\section{The charge in the tunnelling rate: K-shell thresholds of nitrogen}

The Coulomb-corrected tunnelling rate of Perelomov, Popov and Terent'ev (PPT), in the form of Ammosov, Delone and Krainov (ADK), contains a charge $Z$ through the effective principal quantum number $n^*$. The attempt in Sec.~\ref{sec:wrong} is \textbf{wrong}: it takes for $Z$ the charge of the ion before ionisation, whereas the derivation in Sec.~\ref{sec:mended} requires the charge after ionisation. Every quantity that carries this slip is written with a tilde.

\subsection{Conventions and model}

We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$ and $c=1/\alpha$. The ion has a fixed point nucleus of charge $Z_N$ and $N$ electrons, so that its net charge is $q=Z_N-N$. Its ionisation potential is $I_p=\kappa^2/2$. The active electron has quantum numbers $l$ and $m$, referred to the field axis, and $\mu=|m|$.

The premises are as follows. One electron tunnels, nonrelativistically and under the electric field alone, and the residual ion is left in its ground state. Stark shifts and the polarisation of the residual ion are omitted. The field satisfies $F\ll\kappa^3$, and we keep the leading order in $F/\kappa^3$. The Keldysh parameter satisfies $\gamma=\omega\kappa/F\ll1$, and the static rate is applied at each instant.

For N$^{5+}$, with $Z_N=7$ and $N=2$, we assume the binding energy given by a product of two $1s$ orbitals of common exponent $\zeta$. The kinetic, nuclear and repulsion energies add up to $\zeta^2-2Z_N\zeta+5\zeta/8$, which is least at $\zeta=Z_N-5/16$. Subtracting this minimum from the energy $-Z_N^2/2$ of N$^{6+}$ gives
\begin{equation}
I_p=\Bigl(Z_N-\frac{5}{16}\Bigr)^2-\frac{Z_N^2}{2}=20.22,
\qquad \kappa=6.360,
\label{eq:Ip}
\end{equation}
that is, $I_p=550$~eV. For N$^{6+}$, $\kappa=7$ and $I_p=667$~eV. Equivalent electrons are assumed to tunnel independently, so the ion decays at $g$ times the one-electron rate $w$, with $g=2$ for N$^{5+}$ and $g=1$ for N$^{6+}$. All thresholds below are those of this model.

The light is linearly polarised, with the field
\begin{equation}
F_0\exp\bigl(-2\ln 2\;t^2/\tau^2\bigr)\cos\omega t .
\label{eq:pulse}
\end{equation}
The wavelength is 800~nm, so $\omega=0.0570$. The intensity has an assumed full width at half maximum $\tau=30$~fs, so $\omega\tau=70.6$, and the envelope is treated as constant within a cycle. Peak fields are also quoted as the normalised amplitude $a_0=F_0/(\omega c)$. An ion that enters the pulse in a given charge state loses an electron with probability
\begin{equation}
P=1-e^{-W},\qquad W=g\int_{-\infty}^{\infty}w\,dt .
\label{eq:P}
\end{equation}
We define the injection threshold as the peak field at which $W=1$. It is a threshold for the release of the electron and includes no condition on its later trapping.

\subsection{The wrong attempt}
\label{sec:wrong}

The attempt starts from the static rate
\begin{equation}
w(F)=C^2 f(l,m)\,I_p\Bigl(\frac{2\kappa^3}{F}\Bigr)^{2n^*-\mu-1}
\exp\Bigl(-\frac{2\kappa^3}{3F}\Bigr),
\qquad n^*=\frac{Z}{\kappa},
\label{eq:rate}
\end{equation}
with the coefficients
\begin{equation}
C^2=\frac{2^{2n^*}}{n^*\,\Gamma(n^*+l^*+1)\,\Gamma(n^*-l^*)},
\qquad
f(l,m)=\frac{(2l+1)\,(l+\mu)!}{2^{\mu}\,\mu!\,(l-\mu)!}.
\label{eq:coeff}
\end{equation}
For a K-shell electron $l=m=0$ and $f=1$. For its effective orbital quantum number we assume $l^*=n^*-1$, which gives
\begin{equation}
C^2=\frac{2^{2n^*+1}}{\Gamma(2n^*+1)}.
\label{eq:C}
\end{equation}
The attempt now reads $Z$ as the charge of the ion being ionised, N$^{5+}$:
\begin{equation}
\tilde Z=q=5,\qquad \tilde n^*=\frac{5}{\kappa}=0.786,
\qquad \tilde C^2=4.25
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}

The time integral is done for general $n^*$. Within a cycle of amplitude $F$ the field strength is $F|\cos u|$, where $u$ is the phase measured from a crest. Putting $1/\cos u\simeq1+u^2/2$ in the exponent and taking the prefactor at the crest leaves a Gaussian integral:
\begin{equation}
\bar w(F)=\frac1\pi\int_{-\pi/2}^{\pi/2}w(F\cos u)\,du
\simeq\sqrt{\frac{3F}{\pi\kappa^3}}\;w(F).
\label{eq:cycle}
\end{equation}
With $b=2\kappa^3/(3F_0)$, the cycle factor at the peak of the pulse is $\sqrt{2/(\pi b)}$. The same expansion of the envelope in Eq.~\eqref{eq:pulse} turns the exponent into $-b-2b\ln2\;t^2/\tau^2$ and gives an effective duration $\tau\sqrt{\pi/(2b\ln2)}$. The product of the two factors is $\tau/(b\sqrt{\ln2})$. Since $2\kappa^3/F_0=3b$,
\begin{equation}
W=A\,(3b)^{2n^*-2}e^{-b},
\qquad A=\frac{3gC^2I_p\tau}{\sqrt{\ln2}} .
\label{eq:W}
\end{equation}
For $n^*\le1$ this decreases monotonically with $b$, so the threshold is the single root of
\begin{equation}
b+(2-2n^*)\ln(3b)=\ln A .
\label{eq:threshold}
\end{equation}
Inserting the values of Eq.~\eqref{eq:slip} yields
\begin{equation}
\tilde b=12.0,\qquad \tilde F_0=14.3,\qquad \tilde a_0=1.83
\qquad\text{(wrong)}.
\label{eq:wronganswer}
\end{equation}

\subsection{The symptom}

The slip leaves $\exp[-2\kappa^3/(3F)]$ untouched, because this factor contains $I_p$ and not $Z$. It shows in the power of $F$ in front of the exponential, and one-electron systems provide the check.

For hydrogen in its ground state, $\kappa=1$ and $q=0$. The rule of Eq.~\eqref{eq:slip} gives $\tilde n^*=0$ and, by Eq.~\eqref{eq:C}, $\tilde C^2=2$. The resulting rate and the known weak-field rate of hydrogen are
\begin{equation}
\tilde w_{\rm H}=\frac{F}{2}\,e^{-2/(3F)}\quad\text{(wrong)},
\qquad
w_{\rm H}=\frac{4}{F}\,e^{-2/(3F)} .
\label{eq:hydrogen}
\end{equation}
Their ratio is $F^2/8$. It tends to zero as $F\to0$, the very limit in which the two should agree, and no change of the constant $C^2$ can repair a wrong power. The rule has assigned the principal quantum number zero to a $1s$ state and has removed the Coulomb correction from every neutral atom.

A second check needs no known rate. Measuring lengths in units of $1/Z_N$ turns the Hamiltonian of a one-electron ion into $Z_N^2$ times that of hydrogen in the field $F/Z_N^3$. Its rate therefore obeys
\begin{equation}
w(F)=Z_N^2\,w_{\rm H}(F/Z_N^3),
\label{eq:scaling}
\end{equation}
and the prefactor must have the same power of $F$ for all $Z_N$. The attempt has $\kappa=Z_N$ and $\tilde n^*=1-1/Z_N$, so its prefactor varies as $F^{-1+2/Z_N}$. This is $F$ for hydrogen and $F^{-5/7}$ for N$^{6+}$, in contradiction with Eq.~\eqref{eq:scaling}.

\subsection{The faulty line}

The faulty line is Eq.~\eqref{eq:slip}. The departing electron moves in the field of the nucleus and of the other $N-1$ electrons. When N$^{5+}$ is ionised, the remaining electron occupies the $1s$ orbital of N$^{6+}$, with density $Z_N^3e^{-2Z_Nr}/\pi$. By Gauss's law the electrostatic potential energy of the departing electron is
\begin{equation}
V(r)=-\frac{Z_N}{r}+\frac{1-(1+Z_Nr)\,e^{-2Z_Nr}}{r}
\;\longrightarrow\;-\frac{Z_N-1}{r}
\qquad(Z_Nr\gg1).
\label{eq:potential}
\end{equation}
For $N$ electrons the same argument gives $V\to-Z/r$ with
\begin{equation}
Z=Z_N-(N-1)=q+1 ,
\label{eq:Z}
\end{equation}
the charge after ionisation. Thus $Z=1$ for H, $Z=6$ for N$^{5+}$ and $Z=7$ for N$^{6+}$. Using $q$ counts the departing electron among the charges that screen the nucleus from it.

\subsection{The mended derivation}
\label{sec:mended}

\paragraph{Tail of the bound state.}
Outside the core and without the field, the radial Hamiltonian $H_l$ for $rR(r)$, where $R$ is the radial wave function, contains the potential $-Z/r$. Acting on a trial tail it gives
\begin{equation}
\Bigl(H_l+\frac{\kappa^2}{2}\Bigr)r^\nu e^{-\kappa r}
=\Bigl[\frac{\kappa\nu-Z}{r}+\frac{l(l+1)-\nu(\nu-1)}{2r^2}\Bigr]r^\nu e^{-\kappa r}.
\label{eq:residual}
\end{equation}
The leading term vanishes for $\nu=Z/\kappa=n^*$, whereas $\nu=q/\kappa$ leaves an uncancelled $-1/r$. The tail is therefore
\begin{equation}
\psi\simeq C\kappa^{3/2}(\kappa r)^{n^*-1}e^{-\kappa r}\,Y_{lm}(\theta,\varphi).
\label{eq:tail}
\end{equation}
The constant $C$ is not fixed by this argument. For a normalised hydrogen-like state the leading term of the Laguerre polynomial gives $C^2=2^{2n}/[n\,(n+l)!\,(n-l-1)!]$. The ADK choice, which we assume, continues this expression to noninteger $n^*$ and $l^*$, as in Eq.~\eqref{eq:coeff}. With $l^*=n^*-1$ it amounts to normalising Eq.~\eqref{eq:tail} over all space.

\paragraph{Separation in the field.}
Add the potential energy $Fz$ and introduce $\xi=r+z$ and $\eta=r-z$, so that the electron escapes towards large $\eta$. With $\psi=\chi_1(\xi)\chi_2(\eta)e^{im\varphi}/\sqrt{\xi\eta}$, the Schr\"odinger equation outside the core separates into
\begin{equation}
\begin{aligned}
\chi_1''+\Bigl[-\frac{\kappa^2}{4}+\frac{\beta_1}{\xi}-\frac{\mu^2-1}{4\xi^2}-\frac{F\xi}{4}\Bigr]\chi_1&=0,\\
\chi_2''+\Bigl[-\frac{\kappa^2}{4}+\frac{\beta_2}{\eta}-\frac{\mu^2-1}{4\eta^2}+\frac{F\eta}{4}\Bigr]\chi_2&=0,
\end{aligned}
\label{eq:separated}
\end{equation}
with $\beta_1+\beta_2=Z$. Near the escape axis $\xi\ll\eta$, so that $\sin\theta\simeq2\sqrt{\xi/\eta}$ and $|Y_{lm}|^2\simeq2^\mu f\,(\xi/\eta)^\mu/(4\pi\mu!)$, with $f$ from Eq.~\eqref{eq:coeff}. Equation~\eqref{eq:tail} becomes
\begin{equation}
\eta|\psi|^2\simeq C^2\kappa^3\Bigl(\frac{\kappa}{2}\Bigr)^{2n^*-2}
\frac{2^\mu f}{4\pi\mu!}\;\xi^\mu e^{-\kappa\xi}\;\eta^{s}e^{-\kappa\eta},
\qquad s=2n^*-\mu-1 .
\label{eq:axis}
\end{equation}
Hence $\chi_1\propto\xi^{(\mu+1)/2}e^{-\kappa\xi/2}$. This function is confined to $\xi\sim1/\kappa$, where the field term is of relative order $F/\kappa^3$ and is dropped. It solves the first of Eqs.~\eqref{eq:separated} with $\beta_1=\kappa(\mu+1)/2$, so that
\begin{equation}
\frac{2\beta_2}{\kappa}=\frac{2Z}{\kappa}-\mu-1=s .
\label{eq:beta}
\end{equation}

\paragraph{The barrier.}
Let $p^2$ denote the bracket in the equation for $\chi_2$, and put $\eta_0=\kappa^2/F$. We match to the tail at a point $\eta_1$ with $1/\kappa\ll\eta_1\ll\sqrt{\eta_0/\kappa}$, a range that exists because $F\ll\kappa^3$. Beyond $\eta_1$ we drop the $\eta^{-2}$ term and keep the term $\beta_2/\eta$ to first order:
\begin{equation}
|p|\simeq p_0-\frac{\beta_2}{2\eta p_0},
\qquad p_0=\frac{\kappa}{2}\sqrt{1-\frac{\eta}{\eta_0}} .
\end{equation}
With $v=\sqrt{1-\eta_1/\eta_0}$, the barrier integral is
\begin{equation}
S=2\int_{\eta_1}^{\eta_0}|p|\,d\eta
\simeq\frac{2\kappa^3}{3F}\,v^3-\frac{2\beta_2}{\kappa}\ln\frac{1+v}{1-v}
\simeq\frac{2\kappa^3}{3F}-\kappa\eta_1-s\ln\frac{4\eta_0}{\eta_1}.
\label{eq:barrier}
\end{equation}
By Eq.~\eqref{eq:beta}, the charge $Z$ enters $S$ through the term $-2n^*\ln(4\eta_0/\eta_1)$, which we call the Coulomb correction. The WKB connection formula for an outgoing wave gives, beyond the barrier, $p|\chi_2|^2=(\kappa/2)\,|\chi_2(\eta_1)|^2e^{-S}$.

\paragraph{The flux.}
The rate is the current through a surface of constant $\eta$ beyond the barrier, $w=2\pi\int_0^\infty p\,\eta|\psi|^2\,d\xi$. The factor $\eta_1^se^{-\kappa\eta_1}$ from Eq.~\eqref{eq:axis} cancels against $e^{-S}$, so the matching point drops out. A tail built on $\tilde n^*$ and joined to the same barrier would leave a spurious factor $\eta_1^{-2/\kappa}$. Using $\int_0^\infty\xi^\mu e^{-\kappa\xi}d\xi=\mu!/\kappa^{\mu+1}$, we find
\begin{equation}
\begin{aligned}
w&=\pi\kappa\,C^2\kappa^3\Bigl(\frac{\kappa}{2}\Bigr)^{2n^*-2}
\frac{2^\mu f}{4\pi\kappa^{\mu+1}}
\Bigl(\frac{4\kappa^2}{F}\Bigr)^{s}e^{-2\kappa^3/(3F)}\\
&=C^2f\,I_p\Bigl(\frac{2\kappa^3}{F}\Bigr)^{2n^*-\mu-1}e^{-2\kappa^3/(3F)},
\qquad n^*=\frac{q+1}{\kappa}.
\end{aligned}
\label{eq:mended}
\end{equation}
This is Eq.~\eqref{eq:rate} with its charge identified. Every one-electron ground state now has $n^*=1$ and $C^2=4$, so that $w=(4Z_N^5/F)\exp[-2Z_N^3/(3F)]$. This reproduces $w_{\rm H}$ of Eq.~\eqref{eq:hydrogen} and obeys Eq.~\eqref{eq:scaling}.

Equations~\eqref{eq:cycle}--\eqref{eq:threshold} were derived for general $n^*$ and carry over. For N$^{5+}$ with $Z=6$ they give
\begin{equation}
n^*=0.943,\qquad b=13.1,\qquad F_0=13.1,\qquad a_0=1.68.
\label{eq:answer}
\end{equation}
At this threshold the parameters taken to be small are $F_0/\kappa^3=0.051$, $\gamma=0.028$ and, for the nonrelativistic treatment of the barrier, $\kappa\alpha=0.046$.

\subsection{Size of the error}

The slip lowers $n^*$ by $1/\kappa$. The cycle factor and the effective duration do not contain $n^*$, so the peak rate and $W$ are multiplied by the same factor,
\begin{equation}
\rho=\frac{\tilde w}{w}=\frac{\tilde W}{W}
=\frac{\tilde C^2}{C^2}\Bigl(\frac{2\kappa^3}{F_0}\Bigr)^{-2/\kappa}.
\label{eq:rho}
\end{equation}
At a given field this is independent of $g$ and $\tau$. At the mended threshold of N$^{5+}$ the ratio of coefficients is 1.04 and the power of the field contributes 0.315, so $\rho=0.327$. The wrong rate is about a third of the mended one. For N$^{6+}$ at its own threshold, $\rho=0.369$. Table~\ref{tab:thresholds} lists the roots of Eq.~\eqref{eq:threshold} for both K-shell electrons.

\begin{table}[ht]
\centering
\caption{Model thresholds at 800~nm for $\tau=30$~fs. Each ion enters the pulse in the charge state shown. The peak intensity is $\varepsilon_0cF_0^2/2$ in SI units.}
\label{tab:thresholds}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{N$^{5+}\to$ N$^{6+}$} & \multicolumn{2}{c}{N$^{6+}\to$ N$^{7+}$}\\
 & wrong & mended & wrong & mended\\
\hline
$Z$ & 5 & 6 & 6 & 7\\
$n^*$ & $0.786$ & $0.943$ & $0.857$ & 1\\
$C^2$ & $4.25$ & $4.09$ & $4.20$ & 4\\
$b$ & $12.0$ & $13.1$ & $12.0$ & $13.0$\\
$F_0$ (a.u.) & $14.3$ & $13.1$ & $19.0$ & $17.6$\\
$a_0$ & $1.83$ & $1.68$ & $2.44$ & $2.26$\\
Intensity (W/cm$^2$) & $7.14 \times 10^{18}$ & $6.01 \times 10^{18}$ & $1.27 \times 10^{19}$ & $1.09 \times 10^{19}$\\
\hline
\end{tabular}
\end{table}

The relative error of the threshold is smaller than that of the rate because $W$ rises steeply with the field. Equation~\eqref{eq:W} gives $d\ln\tilde W/d\ln F_0=b+2-2\tilde n^*$, and $\tilde W=\rho$ at the mended threshold. Linearising $\ln\tilde W$ in $\ln F_0$ about that point gives
\begin{equation}
\ln\frac{\tilde F_0}{F_0}\simeq\frac{-\ln\rho}{b+2-2\tilde n^*},
\label{eq:shift}
\end{equation}
which is 0.083 for N$^{5+}$, against 0.086 from the two roots. By those roots, the slip places the N$^{5+}$ threshold too high by 9.0\% in $a_0$ and by 18.8\% in intensity. For N$^{6+}$ the excesses are 8.1\% and 16.9\%.

By Eq.~\eqref{eq:P}, a pulse at the mended threshold $a_0=1.68$ ionises 63\% of the N$^{5+}$ ions, where the wrong attempt predicts 28\%. A pulse set to the wrong threshold $\tilde a_0=1.83$ has $W=2.98$ and ionises 95\% of them instead of the intended 63\%.

The slip moves the rise of the ionisation probability to higher fields for both K-shell electrons, and the rise is so steep that this modest shift opens a wide gap in $P$ at a given field. The curves show $P$ from Eqs.~\eqref{eq:P} and \eqref{eq:W} against $a_0$ at 800~nm and $\tau=30$~fs, with each ion entering the pulse in the charge state shown. They cross the horizontal line $P=1-e^{-1}$ at the thresholds of Table~\ref{tab:thresholds}.

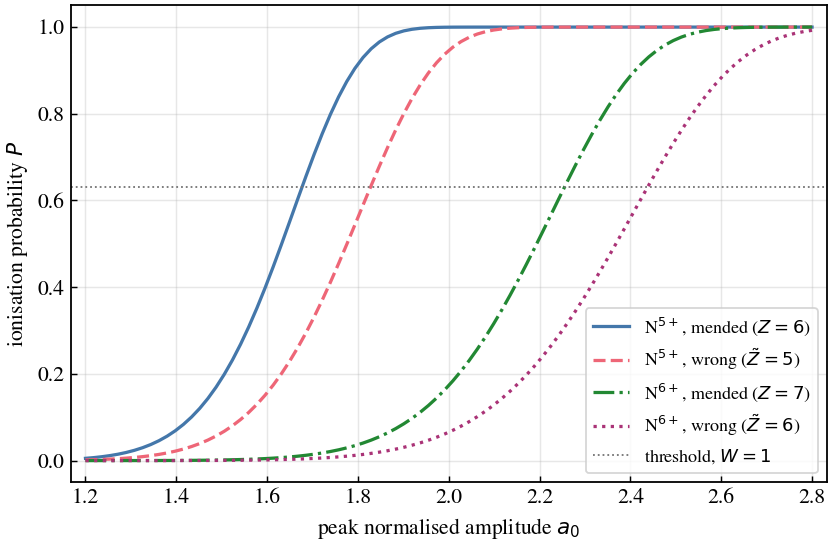

